# Circuit resonance energy, ring currents and susceptibility exaltation

## Question

A planar conjugated molecule with a closed shell is treated by Hückel theory in a weak, uniform magnetic field perpendicular to its plane.

- **(a)** Express the field-dependent characteristic polynomial through the circuits of the molecule.
- **(b)** Find the π energy to second order in the field, and show that each circuit enters through its area and one field-independent number $A_i$.
- **(c)** Show in what sense $A_i$ is a resonance energy.
- **(d)** Derive the susceptibility exaltation and the bond currents.
- **(e)** Evaluate $A$ for the annulenes with $4n+2$ atoms, compare it with the topological resonance energy, and write the results of (d) in benzene units.
- **(f)** Apply the results to the three circuits of naphthalene.

## Premises and conventions

**P1. Hückel model.** Each of the $N$ atoms carries one π orbital, and these orbitals are orthonormal. All atoms have the same Coulomb integral $\alpha$. Bonded pairs have the same resonance integral $\beta<0$, and other pairs have none. Atoms and bonds form a graph $G$ that lies in the $xy$ plane, with straight bonds that do not cross. The electrons are independent. An orbital energy is written $\alpha+\beta X$, so a larger $X$ means a lower energy.

**P2. Closed shell.** The levels are ordered as $X_1\ge X_2\ge\dots\ge X_N$. The first $m$ are doubly occupied, and at zero field there is a gap, $X_m>X_{m+1}$. The spin Zeeman energies of the paired electrons cancel. The π energy is

$$E=2m\alpha-|\beta|\,W,\qquad W=2\sum_{j=1}^{m}X_j. \tag{1}$$

**P3. London's phase factors.** The field $B$ points along $+z$ and has the vector potential $\mathbf a$. The electron has the charge $-e$, and SI units are used. The field leaves $\alpha$, $|\beta|$ and the geometry unchanged and multiplies each resonance integral by a phase factor. The Hamiltonian matrix is $\alpha\mathbb 1+\beta M$, where for bonded atoms $r$ and $s$

$$M_{rs}=\exp(\mathrm i\theta_{rs}),\qquad \theta_{rs}=\frac e\hbar\int_r^s\mathbf a\cdot d\mathbf l=-\theta_{sr}. \tag{2}$$

The integral runs along the bond, and all other elements of $M$ vanish. The matrix $M$ is Hermitian, and its eigenvalues are the $X_j$.

**P4. Weak field.** The field is small enough for the gap of P2 to stay open and for the closed shell to remain the ground state. The energy is expanded to second order in $B$ and the currents to first order.

**P5. Response.** The susceptibility is taken per molecule and for the perpendicular field: $\chi=-\partial^2E/\partial B^2$ at $B=0$. The induced moment is then $\chi B$, and $\chi<0$ means diamagnetism. Currents are conventional electric currents. They count as positive when they circulate counterclockwise as seen from $+z$.

**Circuits.** A circuit $c_i$ is a closed path along bonds that passes through at least three atoms and visits none twice. It is counted once, whatever its starting point and direction. The area that it encloses is $S_i$. By Stokes' theorem, the sum of the bond phases taken counterclockwise round $c_i$ is

$$\theta_i=\frac e\hbar\oint_{c_i}\mathbf a\cdot d\mathbf l=\frac{eBS_i}{\hbar}. \tag{3}$$

The graph $G-c_i$ is what remains when the atoms of $c_i$, and all bonds that touch them, are deleted. The zero-field characteristic polynomial $\det(x\mathbb 1-M)$ of $G$ is written $P_G(x)$, and that of $G-c_i$ is written $P_{G-c_i}(x)$. A graph without atoms has the polynomial 1.

## (a) The characteristic polynomial in the field

**Step 1. Expand the determinant.** The Leibniz formula gives

$$\det(x\mathbb 1-M)=\sum_{\sigma}\operatorname{sgn}\sigma\prod_{r=1}^{N}(x\mathbb 1-M)_{r,\sigma(r)}.$$

Each permutation $\sigma$ splits into disjoint cycles, and a cycle of length $\ell$ contributes $(-1)^{\ell-1}$ to the sign. A cycle gives zero if it steps between two different atoms that are not bonded. Three kinds of cycle remain.

- A fixed point gives the diagonal element $x$.
- An exchange of two bonded atoms gives $-(-M_{rs})(-M_{sr})=-1$, in which the phases cancel.
- A cycle of length $\ell\ge3$ runs round a circuit $c_i$ and gives $(-1)^{\ell-1}(-1)^{\ell}\exp(\pm\mathrm i\theta_i)=-\exp(\pm\mathrm i\theta_i)$. The two directions together give $-2\cos\theta_i$.

Let $g$ run over all collections of bonds and circuits of $G$ in which no two members share an atom, the empty collection included. Let $g$ contain $b(g)$ separate bonds and cover $n(g)$ atoms in all. Then the determinant equals

$$P(x;\mathbf t)=\sum_g(-1)^{b(g)}\,x^{N-n(g)}\prod_{c_i\in g}(-2t_i),\qquad t_i=\cos\theta_i. \tag{4}$$

The field thus enters through the circuit weights $\mathbf t=(t_1,t_2,\dots)$. By (3) these do not depend on the gauge and are even in $B$, so the same holds for the energy. Zero field corresponds to $\mathbf t=\mathbf 1$, with every weight equal to 1.

**Step 2. Differentiate with respect to one weight.** Regard the $t_i$ as independent variables. A collection contains $c_i$ at most once, so (4) is linear in each $t_i$. If it does contain $c_i$, its other members form an arbitrary collection of $G-c_i$. The sum over these is the expansion (4) for the smaller graph. Hence

$$\left.\frac{\partial P}{\partial t_i}\right|_{\mathbf t=\mathbf 1}=-2P_{G-c_i}(x).$$

**Step 3. Expand about zero field.** With $\delta$ the largest of the $|1-t_i|$, Taylor's theorem gives

$$P(x;\mathbf t)=P_G(x)+2\sum_i(1-t_i)\,P_{G-c_i}(x)+O(\delta^2). \tag{5}$$

In the field, $1-t_i=\theta_i^2/2+O(B^4)$, and therefore

$$P(x;\mathbf t)=P_G(x)+\sum_i\theta_i^2\,P_{G-c_i}(x)+O(B^4). \tag{6}$$

A product $(1-t_i)(1-t_k)$ from two disjoint circuits is of order $B^4$. The circuits therefore contribute additively at order $B^2$.

## (b) The energy to second order

**Step 4. Write the occupied sum as a contour integral.** This form covers degenerate levels as well as simple ones. By the gap of P2, there is a counterclockwise contour $\Gamma$ in the complex $x$ plane that encloses the zero-field roots $X_1,\dots,X_m$ and leaves the others outside. Put

$$P(x;\mathbf t)=P_G(x)\,[1+\eta(x)].$$

Since $P_G$ has no zero on $\Gamma$, we have $|\eta|<1$ on $\Gamma$ for small enough $\delta$. By Rouché's theorem, $\Gamma$ then still encloses $m$ roots, and these are the continuations of the occupied levels. The logarithmic derivative $\partial_xP/P$ has a simple pole at each root, with the multiplicity as its residue. Thus

$$W(\mathbf t)=\frac{2}{2\pi\mathrm i}\oint_\Gamma x\,\frac{\partial_xP(x;\mathbf t)}{P(x;\mathbf t)}\,dx.$$

**Step 5. Subtract the zero-field value.** The logarithmic derivative of a product is the sum of those of its factors, so

$$W(\mathbf t)-W(\mathbf 1)=\frac{2}{2\pi\mathrm i}\oint_\Gamma x\,\frac{d}{dx}\ln(1+\eta)\,dx=-\frac{2}{2\pi\mathrm i}\oint_\Gamma\ln(1+\eta)\,dx.$$

The integration by parts leaves no boundary term, because $\ln(1+\eta)$ is single-valued along $\Gamma$ when $|\eta|<1$. From (5),

$$\ln(1+\eta)=2\sum_i(1-t_i)\frac{P_{G-c_i}(x)}{P_G(x)}+O(\delta^2).$$

Inserting this gives

$$W(\mathbf t)=W(\mathbf 1)-\sum_iA_i\,(1-t_i)+O(\delta^2), \tag{7}$$

$$A_i=\frac{4}{2\pi\mathrm i}\oint_\Gamma\frac{P_{G-c_i}(x)}{P_G(x)}\,dx=4\sum_{\text{occ}}\operatorname{Res}\frac{P_{G-c_i}}{P_G}. \tag{8}$$

The last sum runs over the distinct occupied roots. The factor 4 is the product of 2 for the spin and 2 for the two directions round the circuit.

**Step 6. Evaluate the residues.** If all occupied roots are simple, then $P_G(x)=(x-X_j)P_G'(X_j)+\dots$ near each of them, and (8) becomes

$$\boxed{A_i=4\sum_{j=1}^{m}\frac{P_{G-c_i}(X_j)}{P_G'(X_j)}} \tag{9}$$

At a double root $X$ the derivative $P_G'(X)$ vanishes, so (9) cannot be used as it stands. Writing $P_G=(x-X)^2U(x)$, we replace the two terms of that level by the single residue

$$\left.\frac{d}{dx}\,\frac{P_{G-c_i}(x)}{U(x)}\right|_{x=X}. \tag{10}$$

In either case $A_i$ is a pure number fixed by the graph and the number of electrons.

**Step 7. Insert the field.** Putting $1-t_i=\theta_i^2/2+O(B^4)$ into (7) and using (1), we obtain

$$E(B)=E(0)+\frac{|\beta|}{2}\sum_iA_i\,\theta_i^2+O(B^4). \tag{11}$$

## (c) The meaning of $A_i$ as a resonance energy

**Step 8. Define a reference without circuit terms.** Setting every $t_i=0$ in (4) keeps all atoms and bonds but removes every term that contains a circuit. The result is the matching polynomial,

$$P_{\text{ref}}(x)=P(x;\mathbf 0).$$

Its roots are real by the Heilmann–Lieb theorem. Filling the $m$ largest of them with two electrons each defines $W(\mathbf 0)$. The topological resonance energy, in units of $|\beta|$, is defined as

$$\mathrm{TRE}=W(\mathbf 1)-W(\mathbf 0). \tag{12}$$

By (1), a positive TRE means that the molecule lies below its reference in energy.

**Step 9. Remove one circuit to first order.** Equation (7) states that

$$A_i=\left.\frac{\partial W}{\partial t_i}\right|_{\mathbf t=\mathbf 1}.$$

Lower $t_i$ from 1 to 0 while the other weights stay at 1. In the linear approximation (7), $W$ falls by $A_i$ and the energy rises by $A_i|\beta|$. Thus $A_i|\beta|$ is the first-order stabilisation due to circuit $c_i$, and $A_i$ is called Aihara's **circuit resonance energy**, in units of $|\beta|$. The sum

$$\mathrm{MRE}=\sum_iA_i \tag{13}$$

is called the magnetic resonance energy. Along the line $t_1=t_2=\dots=t$, the MRE is the slope of the tangent to $W$ at $t=1$, whereas the TRE is the slope of the chord from $t=0$ to $t=1$.

A magnetic field lowers each weight from 1 to $\cos\theta_i$ and so switches the circuits partly off. This is why the same numbers $A_i$ govern both the stabilisation and the magnetic response.

## (d) Exaltation and currents

**Step 10. Differentiate twice with respect to the field.** Substituting (3) into (11) and applying P5 gives

$$\chi=-|\beta|\left(\frac e\hbar\right)^2\sum_iA_i\,S_i^2. \tag{14}$$

Define the exaltation as $\Lambda=\chi-\chi_{\text{ref}}$, the difference between the molecule and the reference of Step 8. The polynomial $P_{\text{ref}}$ contains no phase, so its roots do not depend on $B$, and $\chi_{\text{ref}}=0$. Within P1–P5, therefore, $\Lambda=\chi$: the whole of (14) is exaltation.

**Step 11. Differentiate with respect to one bond phase.** A change of the vector potential changes the energy by $\delta E=-\int\mathbf j\cdot\delta\mathbf a\,dV$, where $\mathbf j$ is the current density. For currents $J_{rs}$ that flow along the bonds from $r$ to $s$, definition (2) turns this into a sum in which each bond appears once:

$$\delta E=-\frac\hbar e\sum_{\text{bonds}}J_{rs}\,\delta\theta_{rs},\qquad\text{so}\qquad J_{rs}=-\frac e\hbar\,\frac{\partial E}{\partial\theta_{rs}}.$$

The derivation of (4) and (7) made no use of the uniformity of the field. Equation (11) therefore holds for any small bond phases, with $\theta_i$ their sum round $c_i$.

Put $\epsilon_{i,rs}=\partial\theta_i/\partial\theta_{rs}$. This equals $+1$ if the counterclockwise path round $c_i$ runs from $r$ to $s$, $-1$ if it runs from $s$ to $r$, and 0 if the bond is not in $c_i$. The chain rule applied to (11) gives, to first order in $B$,

$$J_{rs}=\sum_i\epsilon_{i,rs}\,I_i,\qquad I_i=-\frac e\hbar|\beta|A_i\theta_i=-|\beta|\left(\frac e\hbar\right)^2A_i\,S_i\,B. \tag{15}$$

Each circuit thus carries its own current $I_i$, and a bond current is the signed sum of the circuit currents that pass through the bond. Since each $I_i$ flows round a closed path, charge is conserved at every atom. The moments of the loops add up to $\sum_iI_iS_i=\chi B$, in agreement with (14).

For $B>0$, a circuit with $A_i>0$ is stabilising, carries a clockwise (diatropic) current and contributes diamagnetically. A circuit with $A_i<0$ is destabilising, carries a counterclockwise (paratropic) current and contributes paramagnetically.

## (e) Annulenes and benzene units

**Step 12. Solve the single ring.** Take a ring of $N=4n+2$ atoms, $n\ge1$, with $N$ π electrons. It has one circuit, with the phase $\theta$. By (4) the levels do not depend on how $\theta$ is shared among the bonds, so give each bond the phase $\theta/N$. The eigenvalue equation for the orbital coefficients $\psi_r$ is

$$\exp(\mathrm i\theta/N)\,\psi_{r+1}+\exp(-\mathrm i\theta/N)\,\psi_{r-1}=X\psi_r.$$

The periodic solutions $\psi_r=\exp(2\pi\mathrm ikr/N)$, with $k$ an integer taken modulo $N$, give

$$X_k=2\cos\frac{2\pi k+\theta}{N}.$$

The Chebyshev polynomial $T_N$ is defined by $T_N(\cos\varphi)=\cos N\varphi$, so every $X_k$ satisfies $T_N(X_k/2)=\cos\theta$. For $0<\theta<\pi$ the $N$ roots are distinct, and $2T_N(x/2)$ has the leading coefficient 1. Consequently

$$P(x;t)=2T_N(x/2)-2t,\qquad t=\cos\theta. \tag{16}$$

**Step 13. Sum the occupied levels.** For $|\theta|<\pi$, the positive roots are those with $k=-n,\dots,n$, and they hold all $4n+2$ electrons. On expanding the cosine, the sine terms cancel between $k$ and $-k$. What remains is a geometric sum:

$$W=4\cos\frac\theta N\sum_{k=-n}^{n}\cos\frac{2\pi k}{N}=4\cos\frac\theta N\;\frac{\sin[(2n+1)\pi/N]}{\sin(\pi/N)}.$$

Since $(2n+1)\pi/N=\pi/2$,

$$W=\frac{4\cos(\theta/N)}{\sin(\pi/N)}. \tag{17}$$

Now use $\cos(\theta/N)=1-\theta^2/(2N^2)+\dots$ and compare with (7), according to which $W$ falls by $A\theta^2/2$. This yields

$$\boxed{A=\frac{4}{N^2\sin(\pi/N)}} \tag{18}$$

For benzene, $N=6$ and $\sin(\pi/6)=1/2$, so $A=2/9$.

The residue formula gives the same value. For benzene, (16) factorises as $P_G=(x^2-4)(x^2-1)^2$, and $P_{G-c}=1$. The simple root $x=2$ has the residue $1/36$. By (10), the double root $x=1$ has the residue

$$\left.\frac{d}{dx}\,\frac{1}{(x^2-4)(x+1)^2}\right|_{x=1}=-\frac{8-12}{12^2}=\frac1{36}.$$

Hence $A=4\,(1/36+1/36)=2/9$.

**Step 14. Compare with the TRE.** The reference $t=0$ is reached at $\theta=\pi/2$. Equations (12) and (17) then give

$$\mathrm{TRE}=\frac{4\,[1-\cos(\pi/2N)]}{\sin(\pi/N)}.$$

Dividing by (18) and using $1-\cos2\varphi=2\sin^2\varphi$, we find

$$\frac{\mathrm{TRE}}{A}=N^2\left(1-\cos\frac{\pi}{2N}\right)=\frac{\pi^2}{8}\left[\frac{\sin(\pi/4N)}{\pi/4N}\right]^2\;\longrightarrow\;\frac{\pi^2}{8}\quad(N\to\infty). \tag{19}$$

The bracket is less than 1, so the limit is approached from below. For large $N$ the two energies behave as $A\sim4/(\pi N)$ and $\mathrm{TRE}\sim\pi/(2N)$.

**Step 15. Introduce benzene units.** Let $S_0$ be the area of the benzene ring, with the same $\beta$ and the same field as for the molecule. With $A=2/9$, equations (14) and (15) give for benzene

$$\chi_0=-\frac29|\beta|\left(\frac{eS_0}{\hbar}\right)^2,\qquad I_0=-\frac29|\beta|\left(\frac e\hbar\right)^2S_0B=\frac{\chi_0B}{S_0}. \tag{20}$$

Dividing (14) and (15) by these values eliminates $\beta$, $e$, $\hbar$ and $B$:

$$\boxed{\Lambda=\chi=\frac92\,\chi_0\sum_iA_i\left(\frac{S_i}{S_0}\right)^2,\qquad I_i=\frac92\,I_0\,A_i\,\frac{S_i}{S_0}} \tag{21}$$

The factor $9/2$ is the reciprocal of the circuit resonance energy of benzene. These results hold under P1–P5, with $A_i$ from (8), or from (9) when the occupied levels are simple. The resonance energy (13), the currents and the exaltation weight the same $A_i$ with the zeroth, first and second powers of the area.

## (f) Numerical illustration: naphthalene

**Step 16. List the circuits.** Model naphthalene as two fused regular hexagons, each of area $S_0$, with ten π electrons. Number the atoms 1 to 10 counterclockwise round the perimeter, so that the central bond joins atoms 1 and 6. A circuit either avoids the central bond and is the perimeter, or uses that bond and returns along one half of the perimeter. There are thus three circuits.

| Circuit | Atoms | $S_i/S_0$ | $G-c_i$ | $P_{G-c_i}$ |
|---|---|---|---|---|
| $c_1$ | 1 to 6 | 1 | chain of four atoms | $u=x^4-3x^2+1$ |
| $c_2$ | 6 to 10, and 1 | 1 | chain of four atoms | $u=x^4-3x^2+1$ |
| $c_3$ | 1 to 10 | 2 | no atoms | $1$ |

The polynomial $u$ follows from (4): the chain has the empty collection, three single bonds and one pair of disjoint bonds.

**Step 17. Build the polynomial.** In $P_{\text{ref}}$, the collections without the central bond are those of the ten-membered ring, and by (16) they sum to $2T_{10}(x/2)$. Those with the central bond carry a factor $-1$ and leave two chains of four atoms. Therefore

$$P_{\text{ref}}=2T_{10}(x/2)-u^2=x^{10}-11x^8+41x^6-61x^4+31x^2-3.$$

Any two of the circuits share atoms, so no collection contains more than one of them, and

$$P(x;\mathbf t)=P_{\text{ref}}-2(t_1+t_2)\,u-2t_3.$$

At zero field, with $y=x^2$, this becomes

$$P_G=x^{10}-11x^8+41x^6-65x^4+43x^2-9=(y-1)\,u\,v,$$

$$u=y^2-3y+1,\qquad v=y^2-7y+9.$$

The five occupied roots are the positive ones: $1$, $(\sqrt5\pm1)/2$ and $(\sqrt{13}\pm1)/2$. They are simple, and a gap separates them from the five negative roots, so P2 holds and (9) applies.

**Step 18. Evaluate the terms of (9).** Use $P_G'=2x\,dP_G/dy$.

*The root $X=1$.* Here $u=-1$ and $v=3$, so $P_G'=-6$. Thus $u/P_G'=1/6$ and $1/P_G'=-1/6$.

*The roots $X=(\sqrt5\pm1)/2$.* Here $u=0$, so they contribute nothing to $A_1$ or $A_2$. Further, $du/dy=\pm\sqrt5$ and $v=v-u=8-4y$, whence $(y-1)v=-4(u+1)=-4$. It follows that

$$P_G'=\mp8\sqrt5\,X,\qquad\frac1{P_G'}=\frac{1\mp\sqrt5}{16\sqrt5}.$$

The two values of $1/P_G'$ sum to $1/(8\sqrt5)$.

*The roots $X=(\sqrt{13}\pm1)/2$.* Here $v=0$, $dv/dy=\pm\sqrt{13}$ and $X(y-1)=\tfrac32(\sqrt{13}\pm3)$. Also $u=u-v=4y-8=6\pm2\sqrt{13}$. From $P_G'=\pm2\sqrt{13}\,X(y-1)\,u$ we get

$$\frac u{P_G'}=\frac{\pm\sqrt{13}-3}{12\sqrt{13}},\qquad\frac1{P_G'}=\frac{11\mp3\sqrt{13}}{48\sqrt{13}}.$$

These pairs sum to $-1/(2\sqrt{13})$ and $11/(24\sqrt{13})$, respectively.

| $j$ | $X_j$ | $u/P_G'$ | $1/P_G'$ |
|---|---|---|---|
| 1 | 2.3028 | 0.01400 | 0.00106 |
| 2 | 1.6180 | 0 | -0.03455 |
| 3 | 1.3028 | -0.15267 | 0.12606 |
| 4 | 1 | 0.16667 | -0.16667 |
| 5 | 0.6180 | 0 | 0.09045 |

Multiplying the sums of the last two columns by 4 gives

$$A_1=A_2=\frac23-\frac2{\sqrt{13}},\qquad A_3=-\frac23+\frac1{2\sqrt5}+\frac{11}{6\sqrt{13}}.$$

**Step 19. Apply (21).**

| Circuit | $A_i$ | $I_i/I_0$ | Contribution to $\chi/\chi_0$ |
|---|---|---|---|
| $c_1$ | 0.1120 | 0.5038 | 0.5038 |
| $c_2$ | 0.1120 | 0.5038 | 0.5038 |
| $c_3$ | 0.0654 | 0.5887 | 1.1775 |

All three $A_i$ are positive, so all three circuits are stabilising and diatropic. Their sum is MRE = 0.2893.

For the chord of Step 9, the zero-field roots give $W(\mathbf 1)=2(1+\sqrt5+\sqrt{13})$ = 13.6832. The five positive roots of $P_{\text{ref}}$, found numerically, give $W(\mathbf 0)$ = 13.2945. Hence TRE = 0.3888, which is 1.34 times the MRE.

The stabilisation $W(\mathbf t)-W(\mathbf 0)$ of naphthalene, found from the five occupied roots of $P(x;\mathbf t)$, is plotted along the line $t_1=t_2=t_3=t$, together with its chord and its tangent at $t=1$. The curve flattens as the circuits are switched on, so the slope of the tangent, MRE = 0.2893, is smaller than that of the chord, TRE = 0.3888. A weak field probes only the neighbourhood of $t=1$; continued to $t=0$, the tangent misses the reference by the difference of the two resonance energies, 0.099 in units of $|\beta|$.

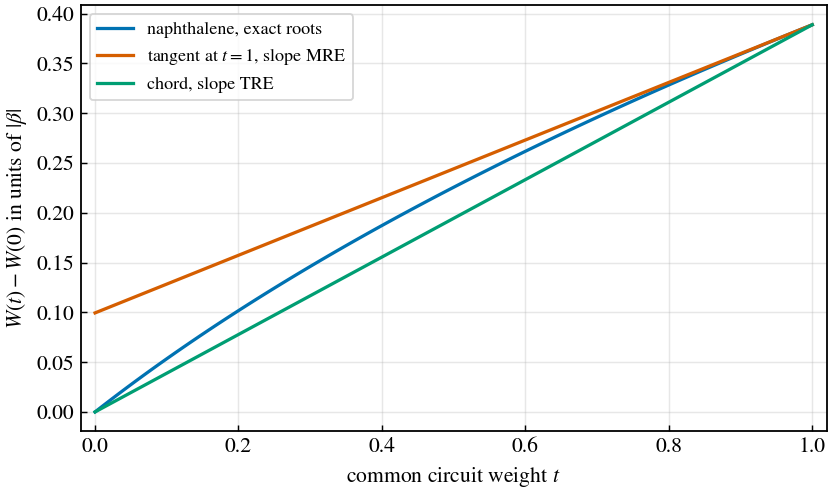

The exaltation is

$$\frac{\Lambda}{\chi_0}=\frac92\,(2A_1+4A_3)=-6+\frac9{\sqrt5}+\frac{15}{\sqrt{13}},$$

which equals 2.1852. As a check, diagonalise $M$ directly with a phase $\theta$ = 0.001 round each hexagon. The fall $\Delta W$ of the occupied sum gives $9\,\Delta W/\theta^2$ = 2.1852, and by (7) and (21) this quantity tends to $\Lambda/\chi_0$ as $\theta\to0$.

The perimeter has a smaller circuit resonance energy than either hexagon and supplies 23% of the MRE. Because its area enters squared, it nevertheless supplies more than half of the exaltation, namely 54%.

Each perimeter bond belongs to $c_3$ and to one hexagon, traversed in the same direction. By (15) it carries $I_1+I_3$ = 1.0926 $I_0$. The two hexagons traverse the central bond in opposite directions, so that bond carries $I_1-I_2=0$.

**Step 20. Attach units.** Take the assumed model parameters $|\beta|$ = 2.5 eV and bond length $d$ = 1.4 Å, and a field $B$ = 1 T. The ring area is $S_0=\tfrac32\sqrt3\,d^2$ = 5.09 Å², and the phase round one hexagon is 7.74 × 10⁻⁵, small as P4 requires. Equation (20) gives $\chi_0$ = −5.33 × 10⁻²⁸ J/T² and $I_0$ = −10.5 nA.

For this model of naphthalene, each hexagon has a circuit resonance energy of 0.280 eV, and the perimeter has one of 0.164 eV. The susceptibility exaltation is $\Lambda$ = −1.16 × 10⁻²⁷ J/T². A current of 11.4 nA flows clockwise round the perimeter, as seen from $+z$, and none flows in the central bond.